\section*{Helium uptake by a porous template layer: the ``thick'' assumption}

A gas pocket of height $h$, trapped under an imprint template and held at constant pressure, is absorbed in the time
\begin{equation}
t_0=\frac{\pi h^2}{4DK^2}
\label{eq:t0}
\end{equation}
if the absorbing material is infinitely thick. A porous spin-on-glass layer has a finite thickness $L$. This page shows where the thickness enters, derives the first correction, and evaluates it for a model helium process.

\subsection*{Premises and notation}

The pocket is wide, so diffusion runs along one axis $x$, pointing from the pocket into the template. Helium leaves through the template alone. The layer ($0<x<L$) is homogeneous, with diffusivity $D$ and ratio $K=SR_gT$ of dissolved to gas concentration, where $S$ is the solubility in moles per volume and pressure, $R_g$ the gas constant and $T$ the fixed temperature. Behind the layer lies a thick backing plate with its own constants $D_b$ and $K_b$. Layer and plate start free of gas.

At constant pressure the gas concentration $c_g$ in the pocket is constant, and the pocket shrinks as it loses gas. It closes when the uptake per area, $M(t)$, equals its initial content:
\begin{equation}
M(t)=c_g h .
\label{eq:close}
\end{equation}

\subsection*{Where the assumption enters}

Let $u$ be the dissolved concentration divided by its value in equilibrium with the pocket. Then $u=1$ at $x=0$, and $u$ obeys the diffusion equation. With the Laplace transform $\hat u(x,s)=\int_0^\infty e^{-st}u\,dt$ for $s>0$, the solution in the layer is
\begin{equation}
\hat u=A e^{-qx}+B e^{qx},\qquad q=\sqrt{s/D},\qquad A+B=\frac1s .
\label{eq:waves}
\end{equation}
An infinitely thick layer requires $\hat u\to0$ as $x\to\infty$, which sets $B=0$. This is the step that uses the assumption. The flux into the layer is then $c_gK\sqrt{D/(\pi t)}$, its time integral is $M=2c_gK\sqrt{Dt/\pi}$, and condition \eqref{eq:close} gives \eqref{eq:t0}.

\subsection*{Dropping it}

With finite $L$, $B$ is fixed at the interface with the backing. Local equilibrium makes $u$ continuous there, and conservation of gas makes the flux continuous. In the plate $\hat u$ decays as $e^{-(x-L)\sqrt{s/D_b}}$, so the two conditions give
\begin{equation}
B=r\,e^{-2qL}A,\qquad
r=\frac{K\sqrt D-K_b\sqrt{D_b}}{K\sqrt D+K_b\sqrt{D_b}} .
\label{eq:r}
\end{equation}
The number $r$ is a reflection coefficient: $r=1$ for a sealed backing, and $r=0$ for a backing that absorbs as readily as the layer. The transformed flux at $x=0$ is
\begin{equation}
\hat J=c_gK\sqrt{\frac Ds}\;\frac{1-r e^{-2qL}}{1+r e^{-2qL}}
=c_gK\sqrt{\frac Ds}\left[1+2\sum_{n=1}^{\infty}(-r)^n e^{-2nqL}\right].
\label{eq:flux}
\end{equation}
The inverse transform of $e^{-2m\sqrt s}/\sqrt s$ is $e^{-m^2/t}/\sqrt{\pi t}$. Applying it term by term and integrating over time gives
\begin{equation}
M(t)=2c_gK\sqrt{\frac{Dt}{\pi}}\left[1+2\sum_{n=1}^{\infty}(-r)^n
G\!\left(\frac{nL}{\sqrt{Dt}}\right)\right],
\label{eq:M}
\end{equation}
\begin{equation}
G(z)=e^{-z^2}-\sqrt\pi\,z\,\mathrm{erfc}(z).
\label{eq:G}
\end{equation}

\subsection*{The first correction}

Measure the layer against the diffusion length at time $t_0$:
\begin{equation}
z_0=\frac{L}{\sqrt{Dt_0}}=\frac{2KL}{\sqrt\pi\,h}.
\label{eq:z0}
\end{equation}
With $w=\sqrt{t/t_0}$, the closing condition \eqref{eq:close} becomes
\begin{equation}
w\left[1+2\sum_{n=1}^{\infty}(-r)^nG(nz_0/w)\right]=1 .
\label{eq:w}
\end{equation}
To first order in $r$ this gives $w=1+2rG(z_0)$. Squaring doubles the correction:
\begin{equation}
\boxed{\;\frac{t}{t_0}\simeq1+4r\,G(z_0)\;}
\label{eq:result}
\end{equation}
Carrying the expansion of $w$ one order further, with $G'(z)=-\sqrt\pi\,\mathrm{erfc}(z)$, adds $r^2[4G(z_0)e^{-z_0^2}-2G(2z_0)]$. For large $z$, $G(z)$ approaches $e^{-z^2}/(2z^2)$, so the ratio of this term to the first-order one vanishes as $z_0$ grows.

Three consequences follow.
\begin{itemize}
\item For $r>0$ the backing absorbs less readily than the layer and closure takes longer. For $r<0$ it absorbs more readily and closure is quicker.
\item Multiplying $D$ and $D_b$ by a common factor changes $t_0$ but leaves $r$ and $z_0$ alone. Faster diffusion therefore does not make a thin layer behave as a thick one; a larger $KL/h$ does.
\item A sealed layer can hold at most $c_gKL$ per area. With $r=1$ the pocket therefore cannot close in finite time unless $KL>h$.
\end{itemize}

\subsection*{Size for helium under a porous layer}

Take a model template with a layer of $L=200$~nm and a pocket of $h=60$~nm. The helium constants are assumed: $K=0.4$ and $D=100$~$\mu$m$^2$/s in the porous layer, $K_b=0.02$ and $D_b=4$~$\mu$m$^2$/s in the backing. They give $r=0.980$, so this backing is nearly sealed.

The thick-layer formula \eqref{eq:t0} gives $t_0=0.177$~ms. In that time the diffusion length $\sqrt{Dt_0}$ reaches 133~nm, so that $z_0=1.50$. The first correction \eqref{eq:result} lengthens the closing time by 5.9\%. Solving \eqref{eq:w} numerically gives 7.7\%, or a closing time of 0.190~ms.

The same template with other pocket heights gives:

\begin{center}
\begin{tabular}{cccc}
\hline
$h$ (nm) & $KL/h$ & first correction (\%) & from \eqref{eq:w} (\%)\\
\hline
50 & 1.60 & 1.7 & 1.8\\
60 & 1.33 & 5.9 & 7.7\\
70 & 1.14 & 13 & 25\\
\hline
\end{tabular}
\end{center}

In all three rows the first correction is smaller than the full one. The gap widens with $h$, as the layer's capacity $KL$ comes closer to the gas it has to take up.

How thick must the layer be before the thick-layer formula describes the closing time well? The plot shows the closing time of the 60~nm pocket against $L$, from \eqref{eq:w} and from the first correction \eqref{eq:result}, with the helium constants of the layer and backing held at the values above. Both curves fall towards $t_0$ as the layer thickens, while for thin layers the full result climbs well above the first correction.

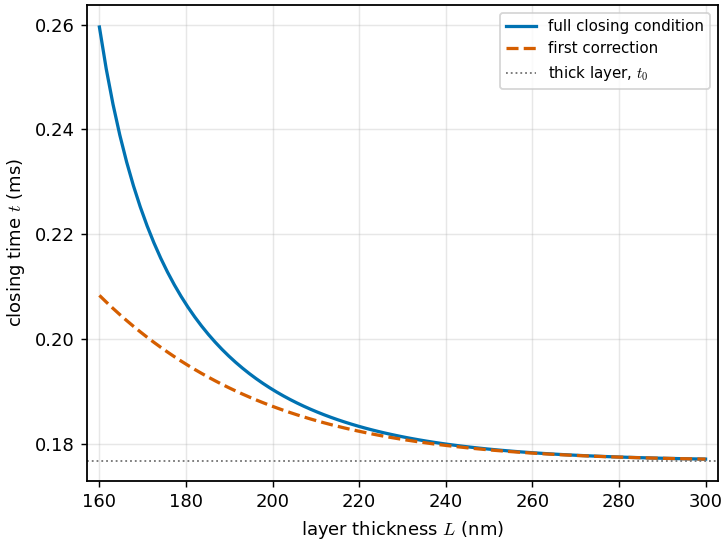

\subsection*{Choosing a layer thickness}

Equation \eqref{eq:result} can also be read backwards. To keep the first correction at 1\%, solve $4rG(z_0)=0.01$ for $z_0$ and convert with
\begin{equation}
L=\frac{\sqrt\pi\,h\,z_0}{2K}.
\label{eq:L}
\end{equation}
For the 60~nm pocket this gives $z_0=1.92$ and $L=255$~nm. At that thickness \eqref{eq:w} gives a lengthening of 1.06\%. The required thickness is proportional to $h$ at fixed $K$ and $r$, so the tallest pocket to be absorbed sets the layer.